# From $r_g$ to $r_\alpha$ and $r_z$: octahedral SF$_6$

Electron diffraction gives a thermal mean of a distance. Rotational constants, after a harmonic correction, give a distance between mean positions. This page derives the conversion between them for the S–F bond.

## Definitions and premises

For one bond, let $\mathbf r$ be the vector from S to F in the molecule-fixed Eckart frame. The $z$ axis points along the equilibrium bond, so

$$\mathbf r=(\Delta x,\ \Delta y,\ r_e+\Delta z).$$

Angle brackets with index $T$ denote a thermal average over vibrational states without rotation. Index 0 denotes the vibrational ground state. We define

- $r_g(T)$: the thermal average of $|\mathbf r|$, with rotation included;
- $r_\alpha(T)=|\langle\mathbf r\rangle_T|$: the distance between vibrationally averaged positions, without rotation;
- $r_\alpha(0)$: the limit of $r_\alpha(T)$ for $T\to0$;
- $u_T^2=\langle\Delta z^2\rangle_T$: the mean-square amplitude along the bond;
- $\delta r_{\rm cent}$: the mean bond stretch caused by rotation.

The premises are:

1. Displacements are small compared with $r_e$. We keep averages to second order in the amplitudes. The mean displacement caused by cubic anharmonicity counts as second order, and so does $\delta r_{\rm cent}$.
2. The vibrational kinetic energy is quadratic in the momenta with constant coefficients. The potential is
$$V=\sum_{b=1}^{6}U(|\mathbf r_b|)+W,\qquad U=\frac f2\left(\delta^2-a\,\delta^3\right),\quad \delta=|\mathbf r_b|-r_e .$$
Here $W$ is a quadratic form in the transverse components $\Delta x_b,\Delta y_b$ of the six bonds.
3. Rotation is classical and enters through the energy $L^2/(2I)$, with $I$ the moment of inertia and $L$ the angular momentum.
4. The atoms are point masses, $m$ for F and $M$ for S.

The convention for $a$ is that of the Morse function. Expanding $D(1-e^{-a\delta})^2$ gives $Da^2(\delta^2-a\delta^3+\dots)$, which has the form of $U$ with $f=2Da^2$.

## Step 1: the perpendicular correction $K$

The length of the bond vector is

$$|\mathbf r|=\sqrt{(r_e+\Delta z)^2+\Delta x^2+\Delta y^2}.$$

Take $r_e+\Delta z$ out of the root and use $\sqrt{1+q}=1+q/2+\dots$. To second order,

$$|\mathbf r|=r_e+\Delta z+\frac{\Delta x^2+\Delta y^2}{2r_e}.$$

At fixed $\Delta z$, a transverse displacement thus lengthens the bond at second order, whatever its direction. Averaging over vibration and adding the rotational stretch gives

$$r_g(T)=r_e+\langle\Delta z\rangle_T+K_T+\delta r_{\rm cent},\qquad K_T=\frac{\langle\Delta x^2\rangle_T+\langle\Delta y^2\rangle_T}{2r_e}.\tag{1}$$

Since $r_g-r_e$ is itself of second order, replacing $r_e$ by $r_g$ in the denominator of $K_T$ changes the result at fourth order.

## Step 2: from $r_g$ to $r_\alpha$

The bond lies on a fourfold axis of the molecule. A quarter turn about it maps the thermal ensemble onto itself, hence $\langle\Delta x\rangle_T=\langle\Delta y\rangle_T=0$. The mean bond vector therefore points along $z$, and

$$r_\alpha(T)=r_e+\langle\Delta z\rangle_T .$$

Inserting this into (1) gives the first conversion:

$$\boxed{\,r_\alpha(T)=r_g(T)-K_T-\delta r_{\rm cent}\,}\tag{2}$$

## Step 3: thermal growth of the bond length

To reach $T=0$ we need the temperature dependence of $\langle\Delta z\rangle_T$. It follows from the balance of mean forces.

Let $s$ be the breathing coordinate: S rests and each F moves outward by $s$. Its conjugate momentum is $P_s$. In an eigenstate of the vibrational Hamiltonian $H$ the average of $[P_s,H]$ vanishes, so $\langle\partial V/\partial s\rangle=0$. The same then holds for the thermal average.

A change of $s$ shifts all six $\Delta z_b$ equally and leaves the transverse components unchanged. Thus $W$ does not contribute. The six bonds are equivalent, so for each of them

$$\left\langle U'(|\mathbf r|)\,\frac{\partial|\mathbf r|}{\partial\Delta z}\right\rangle_T=0 .$$

The factor $\partial|\mathbf r|/\partial\Delta z=(r_e+\Delta z)/|\mathbf r|$ differs from 1 at second order, while $U'$ starts at first order. To second order the condition becomes $\langle U'\rangle_T=0$, or

$$f\langle\delta\rangle_T-\tfrac32fa\langle\delta^2\rangle_T=0 .$$

Step 1 shows $\delta=\Delta z$ to first order, so $\langle\delta^2\rangle_T=u_T^2$ and

$$\langle\delta\rangle_T=\tfrac32\,a\,u_T^2 .\tag{3}$$

The anharmonic term fixes the mean change of the bond *length*. The mean displacement along $z$ is smaller by $K_T$:

$$\langle\Delta z\rangle_T=\tfrac32\,a\,u_T^2-K_T .\tag{4}$$

## Step 4: the centrifugal stretch

Four F atoms lie off each fourfold axis at distance $r$, so $I=4mr^2$ about every axis. At fixed $L$, the outward force on the breathing coordinate is

$$-\frac{d}{dr}\frac{L^2}{8mr^2}=\frac2r\,\frac{L^2}{2I}.$$

Classical equipartition over three rotations gives $\langle L^2/(2I)\rangle=\frac32k_BT$, hence a mean force $3k_BT/r_e$. The restoring force of six bonds is $6f\,\delta r_{\rm cent}$. Equating them,

$$\delta r_{\rm cent}=\frac{k_BT}{2fr_e}.\tag{5}$$

## Step 5: the limit $r_\alpha(0)$

Equation (3) with rotation added reads

$$r_g(T)=r_e+\tfrac32\,a\,u_T^2+\delta r_{\rm cent}.$$

Equation (4) in the ground state gives

$$r_\alpha(0)=r_e+\tfrac32\,a\,u_0^2-K_0 .$$

Subtracting the first from the second eliminates $r_e$:

$$\boxed{\,r_\alpha(0)=r_g(T)-\tfrac32\,a\left(u_T^2-u_0^2\right)-K_0-\delta r_{\rm cent}\,}\tag{6}$$

The index on $K$ follows from (4). Between 0 and $T$, the distance between mean positions changes by

$$r_\alpha(T)-r_\alpha(0)=\tfrac32\,a\left(u_T^2-u_0^2\right)-(K_T-K_0).\tag{7}$$

When (7) is subtracted from (2), $K_T$ cancels and $K_0$ remains.

## Step 6: why $r_\alpha(0)$ equals $r_z$

As an energy, the rotational constant of a rigid octahedron with bond length $r$ is

$$B(r)=\frac{\hbar^2}{2I}=\frac{\hbar^2}{8mr^2}.$$

Let $B_0$ be the constant of the vibrational ground state. To second order in the amplitudes,

$$B_0=B(r_e)+B'(r_e)\,\langle\Delta z\rangle_0+\eta_0 .$$

The middle term is linear in the mean displacements. By symmetry, the breathing displacement is the one with a nonzero mean. The term $\eta_0$ collects the mean-square displacements and the second-order Coriolis contribution. Both are evaluated with harmonic wavefunctions, so $\eta_0$ follows from the quadratic force field.

Define $B_z=B_0-\eta_0$, and define $r_z$ by $B_z=B(r_z)$. Then

$$B(r_z)=B(r_e)+B'(r_e)\langle\Delta z\rangle_0=B\big(r_e+\langle\Delta z\rangle_0\big)$$

to second order, and therefore

$$r_z=r_e+\langle\Delta z\rangle_0=r_\alpha(0).\tag{8}$$

**Joint fit.** Diffraction, through (6), and spectroscopy, through $r_B=\hbar/\sqrt{8mB_z}$, now estimate the same parameter. Since $B\propto r^{-2}$, a small standard error $\sigma_B$ of $B_z$ gives $\sigma_2=r_B\sigma_B/(2B_z)$. Let $r_D$ be the diffraction value from (6), with standard error $\sigma_1$. For independent errors, minimising

$$\chi^2=\frac{(r_D-r_z)^2}{\sigma_1^2}+\frac{(r_B-r_z)^2}{\sigma_2^2}$$

gives

$$r_z=\frac{r_D/\sigma_1^2+r_B/\sigma_2^2}{1/\sigma_1^2+1/\sigma_2^2}.$$

## Step 7: amplitudes for the octahedral model

For numbers we need $u_T^2$ and $K_T$. Choose

$$W=\frac{\kappa}{2}\sum_{\rm 12\ angles}(r_e\,\delta\theta)^2,$$

where $\delta\theta$ is the change of an angle between adjacent bonds, linear in the transverse components. The harmonic part of $V$ then has these modes:

| Symmetry | Squared angular frequency |
|---|---|
| $A_{1g}$, $E_g$ (stretching) | $\omega_s^2=f/m$ |
| $T_{2g}$ (bending) | $\omega_g^2=4\kappa/m$ |
| $T_{2u}$ (bending) | $\omega_u^2=2\kappa/m$ |
| $T_{1u}$ (mixed) | $\omega_\pm^2=\lambda_\pm$ |

For the $T_{1u}$ motion along one axis, let $A$ be the displacement of the two axial F atoms relative to S, and $C$ that of the four equatorial ones. The potential energy is $fA^2+4\kappa C^2$. The inverse mass matrix has diagonal elements $1/(2m)+1/M$ and $1/(4m)+1/M$, and off-diagonal element $1/M$. In the scaled coordinates $\sqrt{2f}A$ and $\sqrt{8\kappa}C$ the dynamical matrix has the elements

$$D_{11}=\frac fm+\frac{2f}{M},\qquad D_{22}=\frac{2\kappa}{m}+\frac{8\kappa}{M},\qquad D_{12}=\frac{4\sqrt{f\kappa}}{M}.$$

Its eigenvalues are

$$\lambda_\pm=\frac{D_{11}+D_{22}}2\pm\sqrt{\frac{(D_{11}-D_{22})^2}{4}+D_{12}^2}.$$

The squared component of the $\lambda_+$ eigenvector along the first coordinate is $w=(\lambda_+-D_{22})/(\lambda_+-\lambda_-)$.

A harmonic mode has mean energy

$$\varepsilon(\omega)=\frac{\hbar\omega}{2}\coth\frac{\hbar\omega}{2k_BT},$$

half of it potential. A normal coordinate with force constant $\phi$ thus has mean square $\varepsilon/\phi$. With $\varepsilon_i=\varepsilon(\omega_i)$, the $T_{1u}$ averages are

$$\langle A^2\rangle=\frac{w\varepsilon_++(1-w)\varepsilon_-}{2f},\qquad \langle C^2\rangle=\frac{(1-w)\varepsilon_++w\varepsilon_-}{8\kappa}.$$

The six stretches comprise one $A_{1g}$, two $E_g$ and three $T_{1u}$ coordinates. A normalised $T_{1u}$ stretch equals $\sqrt2A$. Dividing the summed mean squares by six gives

$$u_T^2=\frac{\varepsilon_s}{2f}+\langle A^2\rangle=\frac{\varepsilon_s+w\varepsilon_++(1-w)\varepsilon_-}{2f}.\tag{9}$$

The twelve transverse components comprise three each of $T_{2g}$, $T_{2u}$, $T_{1u}$ and three rotations, which vanish in the Eckart frame. A normalised $T_{1u}$ bend equals $2C$. Per bond,

$$\langle\Delta x^2+\Delta y^2\rangle_T=\frac{\varepsilon_g+2\varepsilon_u+2(1-w)\varepsilon_++2w\varepsilon_-}{8\kappa}.\tag{10}$$

At $T=0$ each $\varepsilon_i$ becomes $\hbar\omega_i/2$.

## Numerical illustration: SF$_6$ model, 300 K to 500 K

The masses are $m=$ 18.998 amu and $M=$ 31.972 amu. The assumed model parameters are $f=$ 500 N/m, $\kappa=$ 70 N/m and $a=$ 2.0 Å$^{-1}$. A made-up diffraction reading gives $r_g=$ 1.5600 Å at 300 K, and this length also stands for $r_e$ in the denominators of (1) and (5). The results belong to this model.

Equations (9), (10), (1) and (5) give the first three rows below. The reading, equation (3) with rotation, and (2) give the last two.

| Quantity | 0 K | 300 K | 500 K |
|---|---|---|---|
| $u_T^2$ / Å$^2$ | 0.00161 | 0.00170 | 0.00199 |
| $K_T$ / Å | 0.00137 | 0.00171 | 0.00232 |
| $\delta r_{\rm cent}$ / Å | 0 | 0.00027 | 0.00044 |
| $r_g$ / Å | 1.55947 | 1.56000 | 1.56103 |
| $r_\alpha$ / Å | 1.55810 | 1.55803 | 1.55827 |

For the reading at 300 K, the anharmonic term $\frac32a(u_T^2-u_0^2)$ in (6) is 0.00027 Å. Subtracting it together with $K_0$ and $\delta r_{\rm cent}$ yields

$$r_z=r_\alpha(0)=1.55810\ \text{Å}.$$

From 300 K to 500 K, $r_g$ grows by 0.00103 Å and $r_\alpha$ by 0.00025 Å. The growth of $K_T$ and of $\delta r_{\rm cent}$ accounts for the difference. The spectroscopic constant that matches this $r_z$ is $B_z/(hc)=$ 0.091377 cm$^{-1}$.

The S–F distance, expressed as $r_g(T)$ and as $r_\alpha(T)$, is plotted against temperature for the reading at 300 K, with $f=$ 500 N/m, $\kappa=$ 70 N/m and $a=$ 2.0 Å$^{-1}$ held fixed. While $r_g$ climbs with temperature, $r_\alpha$ stays close to the horizontal line $r_z$, slightly below it at 300 K and above it at 500 K.

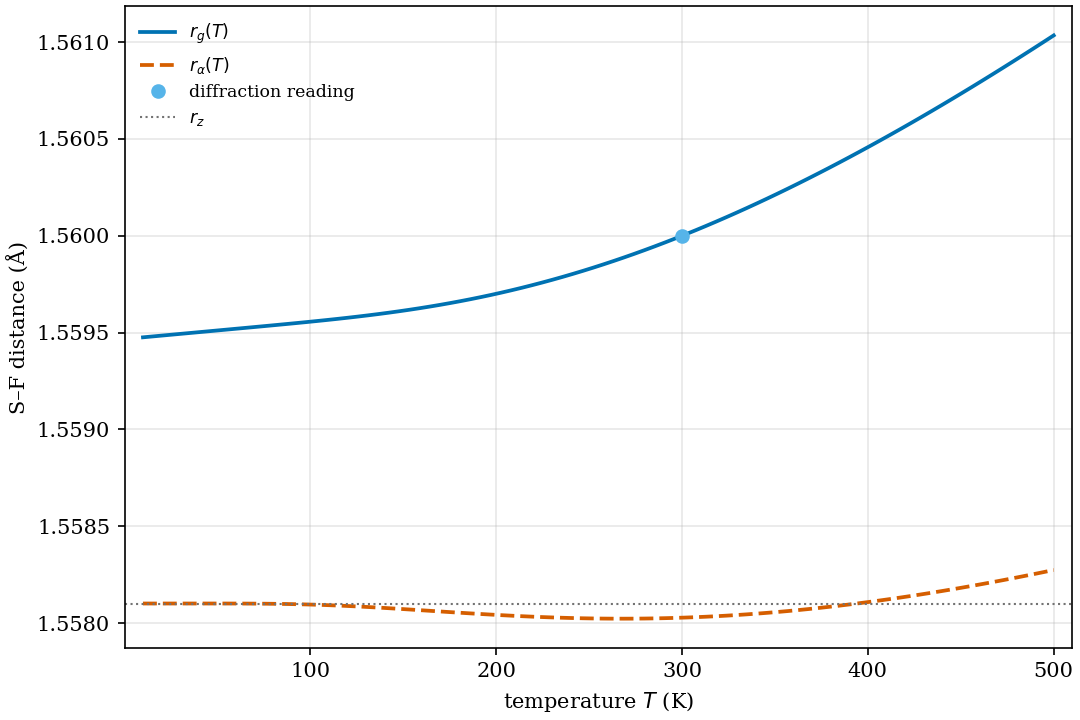

